# Schrödinger's equation from Hamilton's analogy: a wrong turn and its repair

Hamilton's analogy pairs particle trajectories with light rays, and so pairs a mechanical action with an optical phase. Mechanics offers two actions. The first attempt below picks the wrong one: **its wave equation and its phase shift are wrong**. We then expose the error, derive the Schrödinger equation properly, and find what the slip costs when the phase of an electron beam is used to measure the thickness of a wedge.

## Premises and the model wedge

A spinless particle of mass $m$ moves in a static potential energy $V(\mathbf r)$. Its energy $E$ is conserved, and its kinetic energy $T=E-V$ is positive. Until the last section the mechanics is nonrelativistic, with momentum $p=mv=\sqrt{2m(E-V)}$.

For a trajectory with arc length $s$ and transit time $\tau$, the two actions are

$$S=\int_0^\tau L\,dt,\qquad W=\int p\,ds,$$

where $L=T-V$ is the Lagrangian. $S$ is Hamilton's principal function and $W$ is Maupertuis' action.

On the optical side, take a scalar wave $\Psi=\psi(\mathbf r)\,e^{-i\omega t}$ with local wave number $k=2\pi/\lambda$. We postulate that it obeys the Helmholtz equation

$$\nabla^2\psi+k^2(\mathbf r)\,\psi=0. \tag{1}$$

In the ray limit the phase gained along a ray is $\int k\,ds$. The rays obey Fermat's principle, $\delta\int k\,ds=0$, for fixed end points and fixed frequency. The job of the analogy is to supply $k(\mathbf r)$.

Electrons of kinetic energy $T_0$ = 200 keV travel along $z$ through vacuum and meet a silicon wedge. We model the wedge as a uniform region with an assumed inner potential $\Phi$ = 12 V, with no lattice and no absorption. All the numbers below belong to this model.

With the zero of energy in the vacuum, $E=T_0$, and $V=-U$ inside the wedge, where $U=e\Phi$ and $e$ is the elementary charge. The entrance face is normal to the beam. The thickness is $d=gx$, with slope $g$ = 0.1, and we evaluate phases at $d$ = 100 nm. Subscripts 0 and 1 denote vacuum and wedge.

The phase shift $\Delta\varphi=(k_1-k_0)\,d$ is the phase at the exit face minus that of a reference wave that has covered the same distance in vacuum. We work to first order in $U/T_0$, which is 6.00 × 10⁻⁵.

## The wrong attempt

**Step A.** Hamilton's principle says that the true trajectory makes $S$ stationary.

**Step B.** Along the trajectory, $L=E-2V$ and $dt=ds/v$, so

$$S=\int\frac{E-2V}{v}\,ds,\qquad v=\sqrt{\frac{2(E-V)}{m}}.$$

**Step C.** This is a stationary line integral, like Fermat's. Take $S/\hbar$ as the phase along the ray and read off the wave number, with the subscript w for wrong:

$$\hbar k_{\mathrm w}=\frac{L}{v}=\frac{E-2V}{v}.\qquad\text{(wrong)} \tag{2}$$

**Step D.** Insert this into Eq. (1):

$$\nabla^2\psi+\frac{m\,(E-2V)^2}{2\hbar^2\,(E-V)}\,\psi=0.\qquad\text{(wrong)}$$

**Step E.** In the wedge, $L=T_0+2U$, and to first order

$$\frac1{v_1}=\frac1{v_0}\left(1-\frac{U}{2T_0}\right). \tag{3}$$

The phase shift is therefore

$$\Delta\varphi_{\mathrm w}=\frac{d}{\hbar}\left(\frac{T_0+2U}{v_1}-\frac{T_0}{v_0}\right)=\frac32\,\frac{Ud}{\hbar v_0}.\qquad\text{(wrong)} \tag{4}$$

For the model wedge this gives 10.3 rad. The expression is dimensionless, grows in proportion to thickness and inner potential, and vanishes when the wedge is removed. None of these checks reveals the mistake.

## The symptom

Add a constant $C$ to the potential energy everywhere, so that $V\to V+C$ and $E\to E+C$. Forces, velocities and trajectories stay the same. The phase difference between two parts of one beam fixes the positions of interference fringes, so it must stay the same too.

In Eq. (2), however, $L$ becomes $L-C$. This adds $-Cd\,(1/v_1-1/v_0)/\hbar$ to the phase shift, and Eq. (3) gives

$$\Delta\varphi_{\mathrm w}=\left(\frac32+\frac{C}{2T_0}\right)\frac{Ud}{\hbar v_0}.$$

**The predicted fringes depend on where we put the zero of energy.** The choice $C=-3T_0$ makes the first-order phase shift disappear, and a more negative $C$ reverses its sign. This is enough to reject the attempt.

A second check, made with $C=0$, shows that the rays are not the trajectories we started from. The sloping exit face gives the electron a transverse impulse. Along a line through the wedge $\int V\,dz=-Ugx$, so Newton's law gives, to first order,

$$p_x=-\frac1{v_0}\frac{\partial}{\partial x}\int V\,dz=\frac{Ug}{v_0},\qquad \theta=\frac{p_x}{p_0}=\frac{Ug}{2T_0}. \tag{5}$$

A wave front tilts by $(1/k_0)\,\partial\Delta\varphi/\partial x$. With Eq. (4) and the attempt's vacuum wave number $T_0/\hbar v_0$, the tilt is

$$\theta_{\mathrm w}=\frac{3Ug}{2T_0}=3\theta.$$

The particle turns by 3.00 × 10⁻⁶ rad, while its supposed wave turns by 9.00 × 10⁻⁶ rad. The constant $\hbar$ cancels from the tilt, so no other choice of that constant can repair the mismatch.

## The faulty line

The fault is Step C. Step B gives the right value of $S$ on the true trajectory, but the integral in Step B is not stationary in the sense that Fermat's principle requires. The principles compare different families of paths.

| Principle | Stationary quantity | Held fixed, besides the end points | Free to vary |
|---|---|---|---|
| Hamilton | $S=\int L\,dt$ | transit time | energy along the path |
| Maupertuis | $W=\int p\,ds$ | energy | transit time |
| Fermat | $\int k\,ds$ | frequency | transit time |

Writing $v$ as a function of position at a given $E$ selects paths of fixed energy and lets their transit times differ. On every such path $L=pv-E$, so

$$S=W-E\tau. \tag{6}$$

Maupertuis' principle gives $\delta W=0$ within this family. Hence $\delta S=-E\,\delta\tau$, which need not vanish. The action that corresponds to Fermat's integral is $W$.

Equation (6) also shows what the attempt computed. It took $S$ for the wedge electron and for the reference electron at their respective arrival times, which differ because the electron moves faster inside the wedge. Interference compares two waves at the same instant.

## The mended derivation

### Surfaces of constant action

Treat the action as a field over space and time. It obeys the Hamilton–Jacobi equation

$$\frac{\partial S}{\partial t}+\frac{|\nabla S|^2}{2m}+V=0.$$

For a beam of one energy, put $S(\mathbf r,t)=W(\mathbf r)-Et$. Here $t$ is a clock time common to all points. The equation becomes

$$|\nabla W|^2=2m(E-V)=p^2.$$

The momentum is $\nabla W$, so trajectories cross the surfaces of constant $W$ at right angles, as rays cross wave fronts.

A surface of constant $S$ advances along $\nabla W$ by $ds$ in a time $dt$, with $p\,ds-E\,dt=0$. Its velocity is

$$u=\frac{E}{p}=\frac{E}{\sqrt{2m(E-V)}}.$$

This is a phase velocity. In vacuum with $E=T_0$ it equals $v/2$.

### Fixing the frequency

Let the phase of the wave be $(W-Et)/K$. The factor $K$ has the dimension of action and is independent of position, but for now we allow it to depend on $E$. Then

$$\omega=\frac{E}{K},\qquad k=\frac{p}{K},\qquad \frac{\omega}{k}=u.$$

Require a wave packet to travel with the particle, so that the group velocity $d\omega/dk$ at a given position equals $v$. Using $dp/dE=1/v$ and writing $K'=dK/dE$, we find

$$\frac{d\omega}{dE}=\frac1K-\frac{EK'}{K^2},\qquad \frac{dk}{dE}=\frac1{vK}-\frac{pK'}{K^2}.$$

The requirement becomes

$$0=\frac{d\omega}{dE}-v\,\frac{dk}{dE}=\frac{K'}{K^2}\,(pv-E).$$

The factor $pv-E=E-2V$ changes with $V$, while $K$ does not. For the requirement to hold at every value of $V$, we need $K'=0$. Energy is therefore proportional to the frequency $\nu=\omega/2\pi$.

The argument leaves the value of the constant open. We identify it with $\hbar=h/2\pi$, where $h$ is Planck's constant, and obtain

$$E=h\nu,\qquad \hbar k=p. \tag{7}$$

### The wave equation

Inserting $k=p/\hbar$ into the postulate (1) gives the time-independent Schrödinger equation:

$$\boxed{\nabla^2\psi+\frac{2m}{\hbar^2}\,(E-V)\,\psi=0.} \tag{8}$$

The wave $\Psi=\psi\,e^{-iEt/\hbar}$ satisfies $i\hbar\,\partial\Psi/\partial t=E\Psi$, so $E$ can be eliminated:

$$i\hbar\,\frac{\partial\Psi}{\partial t}=-\frac{\hbar^2}{2m}\nabla^2\Psi+V\Psi.$$

This equation is linear and contains no $E$, so superpositions of different energies satisfy it too.

In the wedge the kinetic energy rises by $U$, and the momentum rises by $U/v_0$ to first order. The phase shift is

$$\Delta\varphi=\frac{(p_1-p_0)\,d}{\hbar}=\frac{Ud}{\hbar v_0}. \tag{9}$$

Both symptoms are gone. Equation (8) contains the difference $E-V$, from which $C$ cancels. The wave front tilts by $(\hbar/p_0)\,Ug/(\hbar v_0)=Ug/2T_0$, which is Newton's deflection (5).

### When the phase is the action

Equation (9) uses the ray, or eikonal, limit of Eq. (8). To find its condition, work in one dimension and define $\ell=\lambda/2\pi=\hbar/p$. Let primes now denote $d/dz$. Differentiating the trial wave

$$\psi=\sqrt{\ell}\,\exp\left(i\int\frac{dz}{\ell}\right)$$

twice shows that it satisfies

$$\psi''+\frac{1-\epsilon}{\ell^2}\,\psi=0,\qquad \epsilon=\frac{\ell\,\ell''}{2}-\frac{\ell'^2}{4}.$$

This is Eq. (8) with $k^2$ changed by the fraction $\epsilon$. The eikonal limit, $|\epsilon|\ll1$, is therefore secured by

$$\left|\frac{d(\lambda/2\pi)}{dz}\right|\ll1\qquad\text{and}\qquad|\ell\,\ell''|\ll1.$$

In terms of the potential,

$$\ell'=\frac{\ell\,V'}{2T},\qquad \epsilon=\ell^2\left(\frac{V''}{4T}+\frac{5V'^2}{16T^2}\right).$$

Let the faces of the model wedge be graded over an assumed length $a$ = 0.1 nm, in the sense that $|V'|\le U/a$ and $|V''|\le U/a^2$, with $-U\le V\le0$. Grading leaves Eq. (9) unchanged to first order if $\int V\,dz=-Ud$ is kept.

Since $T\ge T_0$ and $\ell\le\ell_0$, where $\ell_0$ = 0.436 pm, the slope $|\ell'|$ is at most 1.3 × 10⁻⁷ and $|\epsilon|$ is at most 2.9 × 10⁻¹⁰. The model wedge lies within the eikonal limit.

## The size of the error

Subtracting the correct phase shift from the wrong one with Eq. (6) gives

$$\Delta\varphi_{\mathrm w}-\Delta\varphi=-\frac{E\,\Delta\tau}{\hbar},\qquad \Delta\tau=d\left(\frac1{v_1}-\frac1{v_0}\right). \tag{10}$$

The error is the angle through which the time factor of the wave turns between the two arrivals. With Eq. (3) and $E=T_0$ it equals half of $\Delta\varphi$. The attempt gives 10.3 rad where the Schrödinger equation gives 6.87 rad.

At 200 keV the Lorentz factor is $\gamma=1+T_0/mc^2$ = 1.391, so we repeat the comparison with the relativistic relation $p^2c^2=T^2+2Tmc^2$, where $c$ is the speed of light. We keep the premise that the phase is proportional to $W-Et$. The relations $dp/dE=1/v$ and $L=pv-E$ still hold, with $L$ now the relativistic Lagrangian, and $pv-E$ still changes with $V$. Equations (6), (7), (9) and (10) therefore carry over, with

$$v_0=c\sqrt{1-\gamma^{-2}}.$$

This speed is 0.695 $c$, against 0.885 $c$ from the nonrelativistic formula.

From $dT/dv=m\gamma^3v$, the first-order difference in transit time is $\Delta\tau=-Ud/(m\gamma^3v_0^3)$. The wedge electron arrives early by 8.65 × 10⁻²¹ s. Dividing Eq. (10) by Eq. (9) gives the relative error

$$\frac{\Delta\varphi_{\mathrm w}-\Delta\varphi}{\Delta\varphi}=\frac{E}{m\gamma^3v_0^2}.$$

For $E=T_0$ this equals $1/[\gamma(\gamma+1)]$, which tends to $1/2$ at low energy. If the rest energy is counted in $E$, which is the shift $C=mc^2$, it equals $1/(\gamma^2-1)$ instead.

| Mechanics and energy zero | Correct shift (rad) | Wrong shift (rad) | Error (%) |
|---|---|---|---|
| Nonrelativistic, $E=T_0$ | 6.87 | 10.3 | 50 |
| Relativistic, $E=T_0$ | 8.75 | 11.4 | 30.1 |
| Relativistic, $E=T_0+mc^2$ | 8.75 | 18.1 | 107 |

The last two rows display the symptom: a change of energy zero moves the wrong value and leaves the correct one in place.

The plot below follows the relative error in the three cases of the table as the beam energy varies, with the model beam marked at 200 keV; to first order, the curves depend on neither $U$ nor $d$. At low energy the relativistic error with $E=T_0$ approaches the nonrelativistic 50%, whereas counting the rest energy in $E$ makes it grow as $mc^2/2T_0$. At high energy the two relativistic curves draw together, and both fall roughly as $1/\gamma^2$.

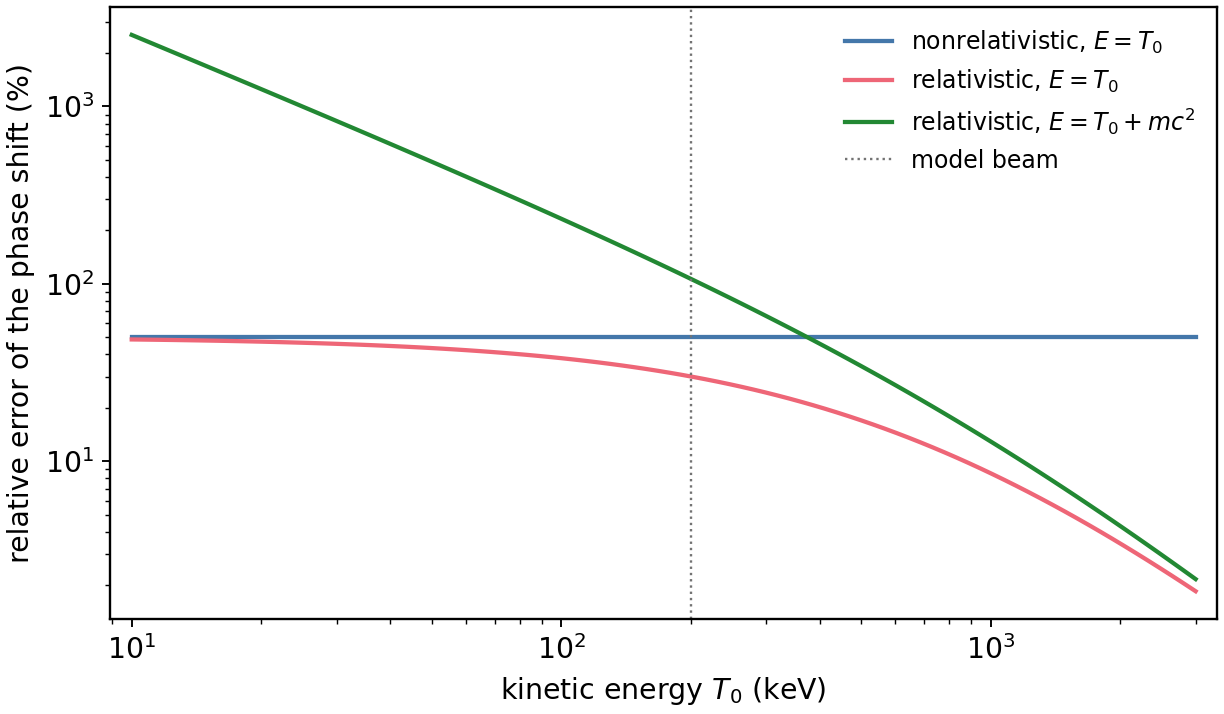

Comparing a single number can mislead. The wrong nonrelativistic shift lies 18% above the correct relativistic one, while the correct nonrelativistic shift lies 21% below it. The wrong formula comes closer here because the slip and the nonrelativistic speed err in opposite directions.

For thickness measurement, take the relativistic case with $E=T_0$. One full cycle of phase corresponds to a thickness $2\pi\hbar v_0/U$ = 71.8 nm, so the phase contours along the model wedge repeat every 718 nm. The wrong formula puts them 552 nm apart. An engineer who converted the correct phase shift of 8.75 rad to thickness with the wrong formula would report 76.9 nm where the wedge is 100 nm thick, an underestimate of 23%.